\section{The grounded substrate as an equipotential}

A uniform density $N$ of trapped electrons in a buffer of thickness $t$ removes $Nt/2$ electrons per unit area from a grounded two-dimensional electron gas (2DEG). This result places the grounded plane of the substrate exactly at the lower face of the buffer. A doped silicon substrate can instead deplete, which moves part of its positive charge deeper.

\subsection*{Where the assumption enters}

Let $z$ point from the 2DEG at $z=0$ to the buffer--silicon interface at $z=t$, and let $q>0$ be the elementary charge. The model is one-dimensional, with permittivity $\varepsilon_b$ in the buffer and $\varepsilon_s$ in the silicon. The electrostatic potentials of the 2DEG and of the deep substrate are held fixed while electrons of density $N(z)$ become trapped. All charges and potentials above the 2DEG, and any fixed charge at the interface, stay unchanged.

Let $\Delta n_s$ be the number of electrons per unit area removed from the 2DEG. The field above it does not change, so Gauss's law gives the change of field in the buffer:
\begin{equation}
\varepsilon_b\,\Delta E(z)=q\left[\Delta n_s-\int_0^z N(z')\,dz'\right].
\end{equation}
Integration over the buffer, with the order of the double integral exchanged, gives
\begin{equation}
\int_0^t\Delta E\,dz=\frac{q}{\varepsilon_b}\left[t\,\Delta n_s-\int_0^t N(z)(t-z)\,dz\right].
\end{equation}
If the silicon is an equipotential up to its surface, this integral vanishes. That step yields
\begin{equation}
\Delta n_s^{(0)}=\int_0^t N(z)\left(1-\frac{z}{t}\right)dz .
\end{equation}
The remaining positive charge, $q$ times
\begin{equation}
m_0=\int_0^t N(z)\,\frac{z}{t}\,dz ,
\end{equation}
then sits as a sheet at the silicon surface.

\subsection*{The first correction}

Now let the silicon be n-type with uniform donor density $N_d$, and neutral up to its surface before trapping. Its positive charge is taken to come from a fully depleted layer with a sharp edge; holes carry none of it. Overall neutrality fixes the charge per unit area, $qm$, and the layer width $w$:
\begin{equation}
m=\int_0^t N(z)\,dz-\Delta n_s,\qquad w=\frac{m}{N_d}.
\end{equation}
At a distance $s$ below the interface the field is $q(-m+N_d s)/\varepsilon_s$. Its integral from $s=0$ to $s=w$ is $-qm^2/(2\varepsilon_s N_d)$. The two grounded ends require the buffer and silicon integrals to sum to zero, hence
\begin{equation}
\Delta n_s=\Delta n_s^{(0)}+\frac{\kappa m^2}{2N_d t},
\qquad \kappa=\frac{\varepsilon_b}{\varepsilon_s}.
\end{equation}
Since $m=m_0-(\Delta n_s-\Delta n_s^{(0)})$, replacing $m$ by $m_0$ on the right changes the result at order $1/N_d^2$. To first order in $1/N_d$,
\begin{equation}
\Delta n_s=\Delta n_s^{(0)}+\frac{\kappa m_0^2}{2N_d t}.
\end{equation}
The correction is positive: depletion increases the loss of 2DEG electrons. It is also quadratic in the trapped charge, so the contributions of different depths no longer simply add.

The weight of a small additional sheet of trapped electrons at depth $z$ follows by differentiation:
\begin{equation}
g(z)=1-\frac{z}{t}+\frac{\kappa w_0}{t}\,\frac{z}{t},
\qquad w_0=\frac{m_0}{N_d}.
\end{equation}
To first order in $w_0$ this equals $1-z/(t+\kappa w_0)$. For such a sheet, the grounded plane has moved down by $\kappa w_0$, and an electron trapped at the interface has the weight $\kappa w_0/t$ instead of zero.

\subsection*{Uniform trapped charge}

For constant $N$, both $\Delta n_s^{(0)}$ and $m_0$ equal $Nt/2$. The first-order result becomes
\begin{equation}
\Delta n_s=\frac{Nt}{2}(1+r),\qquad
r=\frac{\varepsilon_b}{\varepsilon_s}\,\frac{N}{4N_d}.
\end{equation}
The relative correction does not depend on the buffer thickness. Solving the quadratic balance without expansion gives
\begin{equation}
\Delta n_s=\frac{Nt}{2}\left[2-\frac{2}{1+\sqrt{1+4r}}\right]
=\frac{Nt}{2}\left(1+r-2r^2+\cdots\right).
\end{equation}

Take a GaN buffer of thickness 5 $\mu$m on silicon, with the GaN $c$ axis along $z$. The assumed densities are $N=$ 10¹⁶ cm$^{-3}$ and $N_d=$ 10¹⁸ cm$^{-3}$. The relative static permittivities at 300 K are 10.4 for GaN along $c$ and 11.7 for silicon (compiled values, Ioffe Institute).

With an equipotential silicon surface, the 2DEG loses 2.50 × 10¹² cm$^{-2}$. In the depletion model the silicon layer has the first-order width $w_0=$ 25 nm and supports a potential difference of 0.483 V. The additional loss is
\begin{equation}
\frac{Nt}{2}\,r=\frac{\varepsilon_b N^2t}{8\varepsilon_sN_d},
\end{equation}
which amounts to 5.56 × 10⁹ cm$^{-2}$, or 0.222 \% of the uncorrected loss. The unexpanded balance gives 0.221 \%. In this model, treating the silicon surface as the grounded plane therefore changes the uniform-charge result by less than one per cent.

The ratio $N_d/N$ sets the relative correction to $Nt/2$, plotted to first order and from the unexpanded balance with the permittivities fixed at $\varepsilon_b=$ 10.4 and $\varepsilon_s=$ 11.7 relative to vacuum. The two curves nearly coincide at the ratio of the example, but separate as the doping falls towards the trap density and below it. At $N_d=N/10$ the first-order formula gives 222 \%, the unexpanded balance only 51.7 \%.

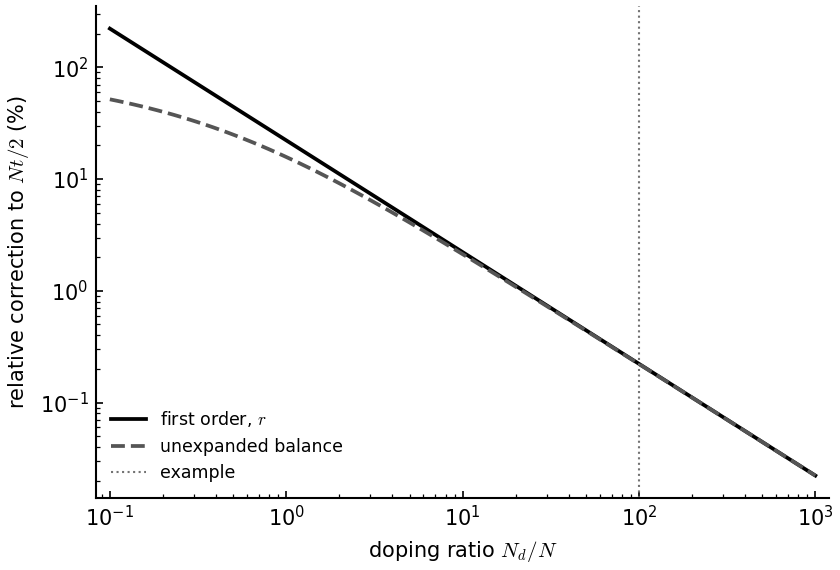

